\section{Crossover from GaCl to GaCl$_3$ in chlorine-based reactor cleaning}

Hydrogen chloride removes gallium from a GaP deposit as two gaseous chlorides, GaCl and GaCl$_3$. They are linked by the gas reaction
\begin{equation}
\mathrm{GaCl + 2\,HCl \rightleftharpoons GaCl_3 + H_2}. \label{eq:reaction}
\end{equation}
This page derives the temperature at which the two chlorides have equal partial pressure, and the chlorine used per gallium atom on either side of it. The pressures in the result are those of the reacted gas, so a balance is also needed to connect them with the gas supplied.

\subsection{Premises and conventions}

\begin{enumerate}
\item The gas is an ideal mixture in a closed volume $V$ at the uniform wall temperature $T$. Nitrogen is inert.
\item A given amount of deposit has been removed, and the gas no longer exchanges matter with the solid. Reaction \eqref{eq:reaction} has reached equilibrium.
\item GaCl and GaCl$_3$ are the only gallium species in the gas. Phosphorus is present as elemental vapour, so it binds neither chlorine nor hydrogen. All other chlorine is in HCl, and all other hydrogen is in HCl and H$_2$.
\item $\Delta H$ and $\Delta S$ are the standard enthalpy and entropy of reaction \eqref{eq:reaction} as written, per mole of reaction. Both are independent of temperature, and $\Delta H<0$.
\end{enumerate}

The standard pressure is $p^\circ$, and $R$ is the molar gas constant. The partial pressures of GaCl and GaCl$_3$ are $p_1$ and $p_3$; those of HCl and H$_2$ are $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$. Two dimensionless ratios shorten the algebra:
\begin{equation}
r=\frac{p_3}{p_1},\qquad
q=\frac{p_{\mathrm{HCl}}^2}{p_{\mathrm{H_2}}\,p^\circ}. \label{eq:ratios}
\end{equation}

\subsection{Equilibrium ratio of the chlorides}

Let reaction \eqref{eq:reaction} advance by $d\xi$ moles at fixed $T$ and $V$. The Helmholtz energy changes by
\begin{equation}
dF=\left(\mu_{\mathrm{GaCl_3}}+\mu_{\mathrm{H_2}}-\mu_{\mathrm{GaCl}}-2\mu_{\mathrm{HCl}}\right)d\xi .
\end{equation}
At equilibrium $F$ is at its minimum, so the bracket vanishes. Each ideal gas has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.
\end{equation}
The standard parts combine to $\Delta H-T\Delta S$. In the logarithmic parts, two pressures stand in the numerator and three in the denominator, which leaves one factor $p^\circ$ in the numerator:
\begin{equation}
0=\Delta H-T\Delta S+RT\ln\frac{p_3\,p_{\mathrm{H_2}}\,p^\circ}{p_1\,p_{\mathrm{HCl}}^2}
=\Delta H-T\Delta S+RT\ln\frac{r}{q}.
\end{equation}
Division by $RT$ gives
\begin{equation}
\ln r=-\frac{\Delta H}{RT}+\frac{\Delta S}{R}+\ln q. \label{eq:lnr}
\end{equation}
With the equilibrium constant
\begin{equation}
K(T)=\exp\left(-\frac{\Delta H}{RT}+\frac{\Delta S}{R}\right), \label{eq:K}
\end{equation}
the same statement reads $r=Kq$.

\subsection{Crossover temperature}

Equal pressures mean $r=1$, hence $\ln r=0$. Equation \eqref{eq:lnr} then gives $\Delta H/T=\Delta S+R\ln q$, so the crossover temperature is
\begin{equation}
\boxed{\;T_\times=\frac{\Delta H}{\Delta S+R\ln\!\left(\dfrac{p_{\mathrm{HCl}}^2}{p_{\mathrm{H_2}}\,p^\circ}\right)}\;} \label{eq:cross}
\end{equation}
Since $\Delta H<0$, a positive finite $T_\times$ requires a negative denominator:
\begin{equation}
q<\exp\left(-\frac{\Delta S}{R}\right). \label{eq:exist}
\end{equation}
If this condition fails, the last two terms of equation \eqref{eq:lnr} have a sum that is zero or positive. The first term is positive, so $r>1$ at every finite temperature and the model has no crossover.

When $T_\times$ exists, equation \eqref{eq:cross} lets us replace $\Delta S+R\ln q$ by $\Delta H/T_\times$ in equation \eqref{eq:lnr}:
\begin{equation}
\ln r=\frac{\Delta H}{R}\left(\frac{1}{T_\times}-\frac{1}{T}\right). \label{eq:side}
\end{equation}
For $T>T_\times$ the bracket is positive and $\Delta H$ is negative, so $r<1$ and GaCl has the higher pressure. For $T<T_\times$ the signs reverse and GaCl$_3$ has the higher pressure. This comparison holds $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$ fixed.

\subsection{Effect of gas composition and dilution}

Differentiating equation \eqref{eq:cross} with respect to $\ln q$ gives
\begin{equation}
\frac{\partial T_\times}{\partial\ln q}
=-\frac{R\,\Delta H}{(\Delta S+R\ln q)^2}
=-\frac{R\,T_\times^2}{\Delta H}>0. \label{eq:sens}
\end{equation}
More HCl raises $q$ and therefore the crossover temperature. More hydrogen lowers both.

Suppose that dilution multiplies both $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$ by a factor $f<1$. The numerator of $q$ acquires $f^2$ and its denominator $f$, so $q$ becomes $fq$. The new crossover temperature $T_\times'$ satisfies
\begin{equation}
\frac{1}{T_\times'}=\frac{1}{T_\times}+\frac{R\ln f}{\Delta H}. \label{eq:dilute}
\end{equation}
Both $\ln f$ and $\Delta H$ are negative, so the added term is positive and $T_\times'<T_\times$. Dilution extends the range in which GaCl predominates towards cooler walls.

\subsection{Chlorine used per gallium atom}

Let $n$ be the mean number of chlorine atoms bound to one gallium atom in the gas. GaCl contributes one and GaCl$_3$ three, weighted by their pressures:
\begin{equation}
n=\frac{p_1+3p_3}{p_1+p_3}=\frac{1+3r}{1+r}
=2+\frac{r-1}{r+1}=2+\tanh\left(\frac{\ln r}{2}\right). \label{eq:n}
\end{equation}
Thus $n$ lies between 1 and 3, increases with $r$, and equals 2 at the crossover. By equation \eqref{eq:side}, hotter walls lower $r$ and hence $n$. The derivative of $\tanh x$ at $x=0$ is 1, so the slope at the crossover is
\begin{equation}
\left.\frac{\partial n}{\partial T}\right|_{T_\times}
=\frac12\left.\frac{\partial\ln r}{\partial T}\right|_{T_\times}
=\frac{\Delta H}{2R\,T_\times^2}<0, \label{eq:slope}
\end{equation}
again at fixed $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$.

\subsection{From the supplied gas to the reacted gas}

Cleaning consumes HCl and produces H$_2$, so the pressures in equation \eqref{eq:cross} differ from those supplied. Let $a$ and $b$ be the partial pressures that the supplied HCl and H$_2$ would have at temperature $T$ in the volume $V$ without reaction. Let $g=p_1+p_3$ be the total pressure of gallium chlorides.

Each gallium atom binds $n$ chlorine atoms on average, all supplied by HCl. This consumes $n$ molecules of HCl and releases $n$ hydrogen atoms, which form $n/2$ molecules of H$_2$. At fixed $T$ and $V$, partial pressures are proportional to amounts, so
\begin{equation}
p_{\mathrm{HCl}}=a-ng,\qquad p_{\mathrm{H_2}}=b+\frac{ng}{2}. \label{eq:balance}
\end{equation}
Solving equation \eqref{eq:n} for $r$ gives $r=(n-1)/(3-n)$. Inserting this and equation \eqref{eq:balance} into $r=Kq$ yields one equation for $n$:
\begin{equation}
\frac{n-1}{3-n}=K(T)\,\frac{(a-ng)^2}{(b+ng/2)\,p^\circ}. \label{eq:closed}
\end{equation}

Take $g>0$, $b\ge0$ and $a>2g$, and let $n$ run from 1 to the smaller of 3 and $a/g$. The left side rises from zero, while the right side falls from a positive value. At the upper end, either the left side diverges or the right side reaches zero, so the two sides cross exactly once.

Now compare wall temperatures at the same $a$, $b$ and $g$. Because $\Delta H<0$, $K$ falls as $T$ rises. The right side of equation \eqref{eq:closed} is then lower at each $n$, and the crossing moves to smaller $n$. Hotter walls therefore reduce chlorine use per gallium atom with the changes in HCl and H$_2$ included.

At the crossover $n=2$, so equation \eqref{eq:balance} gives
\begin{equation}
p_{\mathrm{HCl}}=a-2g,\qquad p_{\mathrm{H_2}}=b+g. \label{eq:crosspressures}
\end{equation}
These are the pressures to insert in equation \eqref{eq:cross}. Using $a$ and $b$ in their place makes $q$ too large and, where condition \eqref{eq:exist} holds for both values of $q$, overestimates $T_\times$.

\subsection{Numerical illustration: GaP deposit in dilute HCl}

Consider a model GaP cleaning step in nitrogen. The supplied HCl corresponds to $a=2000$ Pa and the trace of hydrogen to $b=20$ Pa. The removed deposit gives $g=40$ Pa of gallium chlorides, and $p^\circ=100$ kPa. The reaction parameters are assumed to be $\Delta H=-170$ kJ/mol and $\Delta S=-150$ J/(mol K). The temperatures below are therefore results of this model.

At the crossover, equation \eqref{eq:crosspressures} gives $p_{\mathrm{HCl}}=1920$ Pa and $p_{\mathrm{H_2}}=60$ Pa. Hence $q=0.614$ and $\ln q=-0.487$. The denominator of equation \eqref{eq:cross} is $-154.1$ J/(mol K), which is negative as required, and
\begin{equation}
T_\times=1104\ \mathrm{K}.
\end{equation}
Each chloride then has a pressure of 20 Pa. Inserting the supplied pressures $a$ and $b$ instead would give 1179 K, an overestimate of 75 K.

For one wall temperature on each side of the crossover, solving equation \eqref{eq:closed} at the same $a$, $b$ and $g$ gives the first and last rows of this table:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $n$ & $p_3/p_1$ & $p_{\mathrm{HCl}}$ (Pa) & $p_{\mathrm{H_2}}$ (Pa)\\
\hline
1050 & 2.38 & 2.24 & 1905 & 67.7\\
1104 & 2 & 1 & 1920 & 60.0\\
1150 & 1.70 & 0.533 & 1932 & 53.9
\end{tabular}
\end{center}

Raising the wall temperature from 1050 K to 1150 K lowers the chlorine use per gallium atom by 29\%. The hotter gas retains more HCl and contains less hydrogen, as equation \eqref{eq:balance} requires when $n$ falls at fixed $a$, $b$ and $g$.

Chlorine use falls from nearly 3 atoms per gallium atom on the coolest walls to nearly 1 on the hottest, and the curve for the reacted gas passes $n=2$ at a lower temperature than the curve for the supplied pressures. Both show $n$ against the wall temperature for $a=2000$ Pa and $b=20$ Pa. The first solves equation \eqref{eq:closed} with $g=40$ Pa, while the second inserts $a$ and $b$ for $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$ in $r=Kq$.

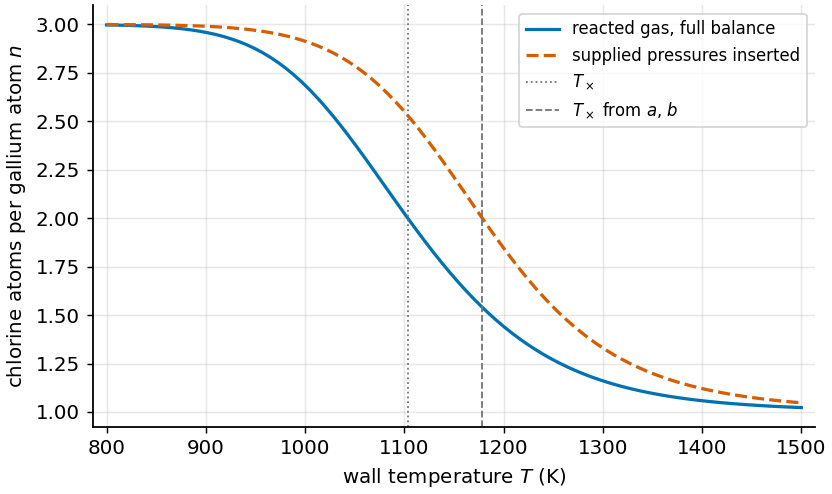

